# When does RPA overtake second order?

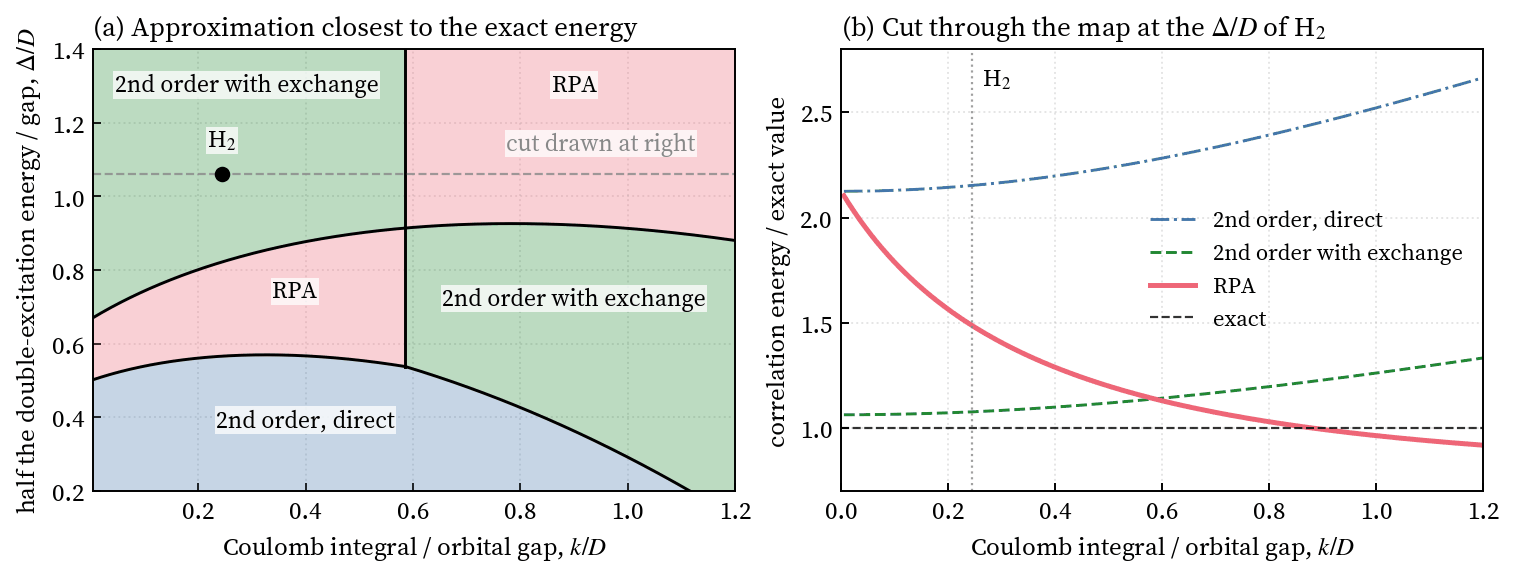

The maps describe a two-orbital model of H$_2$: $D$ is the orbital gap, $k$ the Coulomb repulsion of the orbital-product density with itself, and $2\Delta$ the energy of the double excitation. The H$_2$ point comes from a minimal-basis calculation, and "exact" means exact within that basis. The three approximate correlation energies depend on $k$ and $D$ only; the exact one also depends on $\Delta$.

**Question.** Start at H$_2$ and lower $\Delta$, keeping $k$ and $D$ fixed. The double excitation becomes cheaper, so the exact correlation energy grows in size. By what factor must it grow before the random-phase approximation (RPA) becomes the closest of the three?

- **A.** 1.1
- **B.** 1.3
- **C.** 1.5
- **D.** 1.8

**Answer: B.** On the dotted line in panel (b), second order with exchange stands near 1.1 and RPA near 1.5, in units of the exact energy at H$_2$. These two estimates stay put while the exact energy rises between them. They tie when it reaches their midpoint, $(1.1+1.5)/2=1.3$. In panel (a), this is the first black curve straight below the H$_2$ point; its height gives the $\Delta/D$ required.

**Why the others fail**

- **A** is where second order with exchange becomes exact, so it is at its best there.
- **C** is where RPA becomes exact. It has already been the closest for some time.
- **D** is where RPA loses its lead: the exact energy is then midway between RPA and direct second order, $(1.5+2.15)/2\approx1.8$.

The descent therefore picks the smallest estimate first and the largest last. The same rule explains the swapped colours to the right of the vertical line in panel (a). There RPA is the smallest of the three estimates, so it wins at high $\Delta$ and hands over to second order with exchange on the way down.